# How electron–hole exchange sets the L₃ to L₂ branching ratio

An $L_{2,3}$ absorption edge consists of transitions out of a $2p$ core shell. Spin–orbit coupling splits this shell into four states with total angular momentum $j=3/2$ and two with $j=1/2$, separated by an energy $D>0$. For the empty $d$ shell treated here, the edge has two lines. The lower one is called $L_3$ and the upper one $L_2$, and their intensities define the branching ratio

$$B=\frac{I_3}{I_3+I_2}.$$

Counting core states would give $B=4/6$, or $I_3:I_2=2:1$. Starting from the Bethe–Salpeter equation, we derive how the exchange interaction between the excited electron and its core hole changes this ratio.

## 1. Premises and conventions

**Premise 1: pair Hamiltonian.** The ground state $|0\rangle$ has closed shells. An excited state is a superposition of electron–hole pairs, with amplitude $X_{ac}$ for moving an electron from the occupied spin orbital $c$ to the empty spin orbital $a$. We use the Bethe–Salpeter equation with static screening in the Tamm–Dancoff form, which drops the coupling between pair creation and pair annihilation. It is the eigenvalue problem of the Hermitian matrix

$$H_{ac,a'c'}=(\varepsilon_a-\varepsilon_c)\,\delta_{aa'}\delta_{cc'}-W_{ac,a'c'}+V_{ac,a'c'},\tag{1}$$

where the $\varepsilon$ are quasiparticle energies. With the spin-summed orbital products $n_{ij}(\mathbf r)=\sum_\sigma\phi_i^*(\mathbf r,\sigma)\phi_j(\mathbf r,\sigma)$, the direct term $W$ and the exchange term $V$ are

$$W_{ac,a'c'}=\iint n_{aa'}(\mathbf r)\,w(\mathbf r,\mathbf r')\,n_{c'c}(\mathbf r')\,d^3r\,d^3r',$$

$$V_{ac,a'c'}=\iint n_{ca}^*(\mathbf r)\,v(\mathbf r,\mathbf r')\,n_{c'a'}(\mathbf r')\,d^3r\,d^3r'.$$

Here $v=e^2/(4\pi\varepsilon_0|\mathbf r-\mathbf r'|)$ is the bare Coulomb interaction and $w$ is the screened one.

**Premise 2: core–valence separation.** We keep the pairs whose hole lies in the $2p$ shell of one ion. Their couplings to pairs with a valence hole, a hole in another core shell or a hole on another ion are dropped.

**Premise 3: spherical ion.** The empty states form one $d$ shell of ten spin orbitals at a common energy $\varepsilon_d$, without crystal field, band width or spin–orbit splitting. The orbitals are $P_d(r)Y_{2,m}/r$ and, for both core levels, $P_p(r)Y_{1,m}/r$. The radial functions are real, with $\int P^2dr=1$, and the spherical harmonics carry Condon–Shortley phases. The core Hamiltonian is

$$h_p=\varepsilon_p+\frac D3\,\mathbf l\cdot\boldsymbol\sigma,$$

with the orbital angular momentum $\mathbf l$ in units of $\hbar$ and the Pauli matrices $\boldsymbol\sigma$.

**Premise 4: monopole attraction.** In the direct term, $w$ is replaced by its average over the directions of $\mathbf r$ and $\mathbf r'$. Orthonormality of the angular and spin functions then makes $W$ a constant $U$ times the unit matrix.

**Premise 5: dipole intensities.** The light is polarized along $z$. The intensity of an excited state $|n\rangle$ is defined as $|\langle n|\hat z|0\rangle|^2$, where $\hat z$ is the sum of the electron coordinates $z$. No factor of photon energy is included.

## 2. Pair energies without exchange

Ten empty states and six core states give 60 pairs. We treat the amplitudes as a matrix $X$ with ten rows and six columns, with scalar product $\langle X|X'\rangle=\operatorname{tr}(X^\dagger X')$.

For a $p$ electron, $\mathbf l\cdot\boldsymbol\sigma=j(j+1)-2-3/4$, which equals $1$ for $j=3/2$ and $-2$ for $j=1/2$. The projector on the $j=1/2$ level is therefore

$$q=\frac{1-\mathbf l\cdot\boldsymbol\sigma}{3},$$

and $h_p=\varepsilon_{3/2}-Dq$ with $\varepsilon_{3/2}=\varepsilon_p+D/3$. The first term of Eq. (1) acts on the amplitudes as

$$\varepsilon_dX-Xh_p=(\varepsilon_d-\varepsilon_{3/2})X+D\,Xq.$$

Let $Q$ denote the projector $X\mapsto Xq$, which selects pairs with a $j=1/2$ hole. Measuring all excitation energies from $\varepsilon_d-\varepsilon_{3/2}-U$ leaves

$$H=DQ+V.\tag{2}$$

The monopole attraction has shifted the whole edge without changing any eigenvector, so it has no effect on $B$.

## 3. The state that the light creates

The dipole operator creates the amplitudes $X_{ac}=\langle a|z|c\rangle$. It conserves spin and the magnetic quantum number $m$. Its radial and angular factors are

$$R=\int_0^\infty r f(r)\,dr,\qquad t_m=\int Y_{2,m}^*\cos\theta\;Y_{1,m}\,d\Omega=\sqrt{\frac{4-m^2}{3\cdot5}},$$

where $f=P_pP_d$ and $m=0$ or $\pm1$. We take $R\ne0$. Since $\sum_mt_m^2=2/3$ and there are two spin directions, the squared norm of the created state is $4R^2/3$. Within the pair space,

$$\hat z|0\rangle=\frac{2R}{\sqrt3}\,|s\rangle.\tag{3}$$

The normalized *bright state* $|s\rangle$ has the amplitude matrix

$$X_s=x\otimes\frac{\mathbb 1}{\sqrt2},\qquad x_{mm'}=\sqrt{\tfrac{3}{2}}\;t_m\,\delta_{mm'},$$

where $x$ is the orbital part and $\mathbb 1$ is the unit matrix in spin.

A pair whose spin part is the unit matrix is a singlet. Because $z$ is the zero component of a vector, $|s\rangle$ has orbital angular momentum $L=1$ with projection $M=0$. Its total angular momentum is thus $J=1$, $M_J=0$. By Eq. (3), each eigenstate has the intensity $(4R^2/3)\,|\langle n|s\rangle|^2$.

## 4. Exchange acts on the bright state

Give each pair state the transition density $n_X=\sum_{ac}X_{ac}\,n_{ca}$. The exchange matrix element is then the Coulomb energy between two such densities:

$$\langle X|V|X'\rangle=\iint n_X^*(\mathbf r)\,v(\mathbf r,\mathbf r')\,n_{X'}(\mathbf r')\,d^3r\,d^3r'.$$

Three symmetry arguments determine which states contribute.

1. **Spin.** The spin sum in $n_X$ takes the trace of the spin part of $X$. Triplet pairs have a traceless Pauli matrix there, so their density vanishes.
2. **Parity.** The 15 singlets have $L=1$, $L=2$ or $L=3$. A density rotates like the state it belongs to, so its angular part is proportional to $Y_{LM}$. A product of a $p$ and a $d$ orbital is odd under inversion while $Y_{2,M}$ is even, so the $L=2$ density vanishes.
3. **Rotation.** The spherical Hamiltonian (2) conserves $J$ and $M_J$. The $L=3$ singlets have $J=3$, and the other two $L=1$ singlets have $M_J=\pm1$. None of them lies in the sector reached by the light.

In the sector $J=1$, $M_J=0$, every state orthogonal to $|s\rangle$ is therefore a triplet with zero density. In this sector the exchange term reduces to

$$V=K\,|s\rangle\langle s|,\qquad K=\langle s|V|s\rangle.\tag{4}$$

To find $K$, we need the coefficient of $Y_{10}=\sqrt{3/4\pi}\,\cos\theta$ in the density of $|s\rangle$. The spin trace supplies $\sqrt2$, and projecting the orbital products on $Y_{10}$ gives

$$n_s=\sqrt2\,\sqrt{\frac{3}{4\pi}}\,\sqrt{\frac{3}{2}}\,\Big(\sum_mt_m^2\Big)\frac{f(r)}{r^2}\,Y_{10}=\frac{f(r)}{\sqrt\pi\,r^2}\,Y_{10}.$$

Now insert the multipole expansion

$$\frac1{|\mathbf r-\mathbf r'|}=\sum_{k,\mu}\frac{4\pi}{2k+1}\,\frac{r_<^k}{r_>^{k+1}}\,Y_{k\mu}(\hat{\mathbf r})\,Y_{k\mu}^*(\hat{\mathbf r}'),$$

where $r_<$ and $r_>$ are the smaller and the larger radius. Orthogonality selects $k=1$, $\mu=0$, with the factor $4\pi/3$. The two densities supply $1/\pi$, so

$$K=\frac{4}{3}\,G^1,\qquad G^1=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty f(r)\,\frac{r_<}{r_>^2}\,f(r')\,dr\,dr'.\tag{5}$$

$G^1$ is the dipole Slater exchange integral. The energy $K$ is positive, because it is the Coulomb integral of a real, nonzero density with itself.

## 5. Reduction to two states

The share of $j=1/2$ holes in the bright state is

$$\langle s|Q|s\rangle=\operatorname{tr}\big(X_s^\dagger X_s\,q\big)=\frac{1}{3}.$$

The term $\mathbf l\cdot\boldsymbol\sigma$ in $q$ drops out of this trace, because $X_s^\dagger X_s$ is proportional to the unit matrix in spin and the Pauli matrices are traceless. We can therefore define two orthonormal states,

$$|u_3\rangle=\sqrt{\tfrac{3}{2}}\,(1-Q)|s\rangle,\qquad|u_2\rangle=\sqrt3\,Q|s\rangle,$$

with a pure $j=3/2$ hole and a pure $j=1/2$ hole, respectively. In terms of them,

$$|s\rangle=\sqrt{\tfrac{2}{3}}\,|u_3\rangle+\sqrt{\tfrac{1}{3}}\,|u_2\rangle.$$

Since $Q$ commutes with rotations, both states have $J=1$, $M_J=0$, and Eq. (4) applies to them. Both $Q$ and $V$ thus map the plane of $|u_3\rangle$ and $|u_2\rangle$ into itself. Because $H$ is Hermitian, its remaining 58 eigenstates can be chosen orthogonal to this plane. They are orthogonal to $|s\rangle$ and carry no intensity.

The absorption is governed by the two-state block

$$H=\begin{pmatrix}0&0\\0&D\end{pmatrix}+K|s\rangle\langle s|=\begin{pmatrix}\tfrac{2}{3}K&\tfrac{\sqrt{2}}{3}K\\\tfrac{\sqrt{2}}{3}K&D+\tfrac{1}{3}K\end{pmatrix}.\tag{6}$$

## 6. Line positions and branching ratio

Define the response function of the bright state at energy $E$,

$$\chi(E)=\langle s|(E-H)^{-1}|s\rangle=\sum_n\frac{|\langle n|s\rangle|^2}{E-E_n}.$$

Its poles are the line positions, and its residues are the fractions of the total intensity. Without exchange the Hamiltonian is $H_0=DQ$, and the response is

$$\chi_0(E)=\frac{2/3}{E}+\frac{1/3}{E-D}=\frac{E-2D/3}{E(E-D)}.$$

Take the expectation value in $|s\rangle$ of the identity

$$(E-H)^{-1}=(E-H_0)^{-1}+(E-H_0)^{-1}\,V\,(E-H)^{-1}.$$

With Eq. (4), this becomes the scalar Bethe–Salpeter equation $\chi=\chi_0+\chi_0K\chi$, whose solution is

$$\chi(E)=\frac{\chi_0}{1-K\chi_0}=\frac{E-2D/3}{E^2-(D+K)E+\tfrac{2}{3}KD}.\tag{7}$$

The denominator vanishes at

$$E_\pm=\frac{D+K\pm\Delta}{2},\qquad\Delta=\sqrt{D^2-\tfrac{2}{3}KD+K^2}.\tag{8}$$

Completing the square gives

$$\Delta^2=(K-D/3)^2+\tfrac{8}{9}D^2.\tag{9}$$

The separation $\Delta$ is therefore positive for every $K$. The lines do not cross, and we can label $E_-$ as $L_3$ and $E_+$ as $L_2$ throughout.

The residues of Eq. (7) are $(2D/3-E_-)/\Delta$ at the lower pole and $(E_+-2D/3)/\Delta$ at the upper pole. They add up to one, so $I_3+I_2=4R^2/3$ whatever the value of $K$. The lower residue is $B$. Inserting $E_-$ from Eq. (8) gives, under premises 1 to 5,

$$\boxed{\;B=\frac{I_3}{I_3+I_2}=\frac{1}{2}\left[1+\frac{D/3-K}{\sqrt{D^2-\tfrac{2}{3}KD+K^2}}\right]\;}\tag{10}$$

## 7. Consequences

**Dependence on exchange.** Equation (10) depends on the two energies through their ratio $K/D$. Differentiating with the help of Eq. (9) gives

$$\frac{\partial B}{\partial K}=-\frac{4D^2}{9\Delta^3}<0,$$

so increasing the exchange moves intensity steadily from $L_3$ to $L_2$. Three cases mark the way:

- At $K=0$, $B=2/3$ and the ratio is $2:1$. For $K\ll D$, $B\simeq2/3-4K/(9D)$.
- At $K=D/3$, $B=1/2$ and the ratio is $1:1$. By Eq. (9), the separation has its minimum $2\sqrt2D/3$ here.
- For $K\gg D$, $B\simeq\tfrac{2}{9}\,(D/K)^2$, which tends to zero. All the weight moves to the upper line.

**Interference.** Define a mixing angle $0\le\vartheta<\pi/2$ by $\cos2\vartheta=(D-K/3)/\Delta$ and $\sin2\vartheta=\tfrac{2\sqrt{2}}{3}K/\Delta$. The lower eigenvector of Eq. (6) is then $(\cos\vartheta,-\sin\vartheta)$ and the upper one is $(\sin\vartheta,\cos\vartheta)$. Projecting the lower one on $|s\rangle$ gives

$$B=\Big(\sqrt{\tfrac{2}{3}}\cos\vartheta-\sqrt{\tfrac{1}{3}}\sin\vartheta\Big)^2.$$

The two dipole amplitudes subtract in the lower line and add in the upper line. The probability of a $j=1/2$ hole in the lower state is

$$\eta=\sin^2\vartheta=\frac{1}{2}\left[1-\frac{D-K/3}{\Delta}\right],\tag{11}$$

which starts as $\tfrac{2}{9}\,(K/D)^2$. The intensity thus changes at first order in $K/D$, while the hole character changes at second order.

**Recovering the parameters.** Equations (9) and (10) give $B(1-B)=2D^2/(9\Delta^2)$ and $2B-1=(D/3-K)/\Delta$. A line separation and a branching ratio therefore determine both energies of the model:

$$D=3\Delta\sqrt{\frac{B(1-B)}{2}},\qquad K=\frac D3+(1-2B)\,\Delta.$$

## 8. Numerical illustration: a model titanium site in a gate oxide

Represent a Ti$^{4+}$ site by a filled $2p$ shell and an empty $3d$ shell that obey premises 1 to 5. Assume a core splitting $D$ of 6 eV. With $r$ measured in Bohr radii $a_0$, assume the normalized radial functions

$$P_p=\sqrt{\frac{(2\alpha)^5}{4!}}\;r^2e^{-\alpha r},\qquad P_d=\sqrt{\frac{(2\beta)^7}{6!}}\;r^3e^{-\beta r}.$$

The assumed core exponent is $\alpha$ = 8. For the empty shell we assume $\beta$ = 2 (diffuse) or $\beta$ = 3 (compact). All the results below belong to this model.

The integrand of Eq. (5) is symmetric in $r$ and $r'$, so we integrate over one ordering of the radii and double the result. With $y=(\alpha+\beta)r_<$, $u=(\alpha+\beta)r_>$ and the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$,

$$G^1=2E_h\,\frac{(2\alpha)^5(2\beta)^7}{4!\,6!\,(\alpha+\beta)^{11}}\int_0^\infty dy\;y^6e^{-y}\int_y^\infty du\;u^3e^{-u}.$$

The inner integral is $e^{-y}(y^3+3y^2+6y+6)$. The outer one follows term by term from $\int_0^\infty y^ne^{-2y}dy=n!/2^{n+1}$, which gives

$$G^1=C\,E_h\,\frac{\alpha^5\beta^7}{(\alpha+\beta)^{11}},$$

with the integer $C$ = 352. Equations (5), (8), (10) and (11) then yield the following values.

| Quantity | No exchange | Diffuse shell | Compact shell |
|---|---|---|---|
| $G^1$ (eV) | 0 | 0.402 | 2.41 |
| $K$ (eV) | 0 | 0.536 | 3.21 |
| $L_3$ position $E_-$ (eV) | 0 | 0.346 | 1.71 |
| $L_2$ position $E_+$ (eV) | 6 | 6.19 | 7.50 |
| Separation $\Delta$ (eV) | 6 | 5.84 | 5.78 |
| Branching ratio $B$ | 0.667 | 0.625 | 0.396 |
| $I_3/I_2$ | 2 | 1.67 | 0.655 |
| Admixture $\eta$ (%) | 0 | 0.187 | 7.38 |

The two lines have equal intensity at $K=D/3$, here 2 eV. The diffuse shell lies below this value and keeps $L_3$ as the stronger line. The compact shell lies above it, and $L_2$ is the stronger line even though the lower state still has 93% $j=3/2$ hole character.

The branching ratio $B$ falls linearly as soon as exchange sets in, while the $j=3/2$ hole character $1-\eta$ of the lower state starts out flat. The curves follow Eqs. (10) and (11) as functions of $K$ at fixed $D$ = 6 eV. The diffuse and the compact shell, marked at $K$ = 0.536 eV and 3.21 eV, lie on opposite sides of the point where $B$ crosses $1/2$.

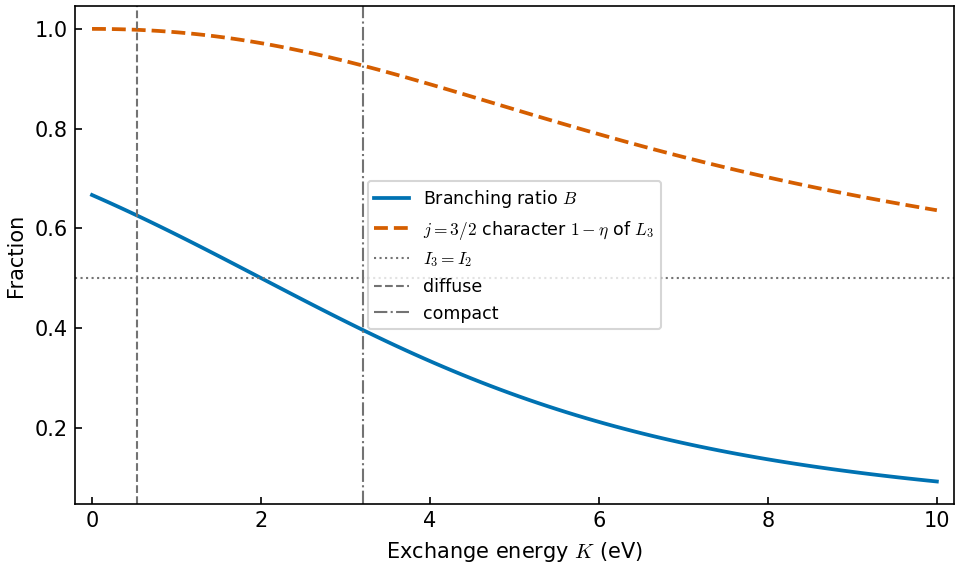

Contracting the empty shell thus lowers $I_3/I_2$ from 1.67 to 0.655, while the line separation changes by 0.059 eV. The $d$ shell is empty in the ground state in both cases, so in this model the reversal of the two intensities comes from electron–hole exchange at a fixed oxidation state.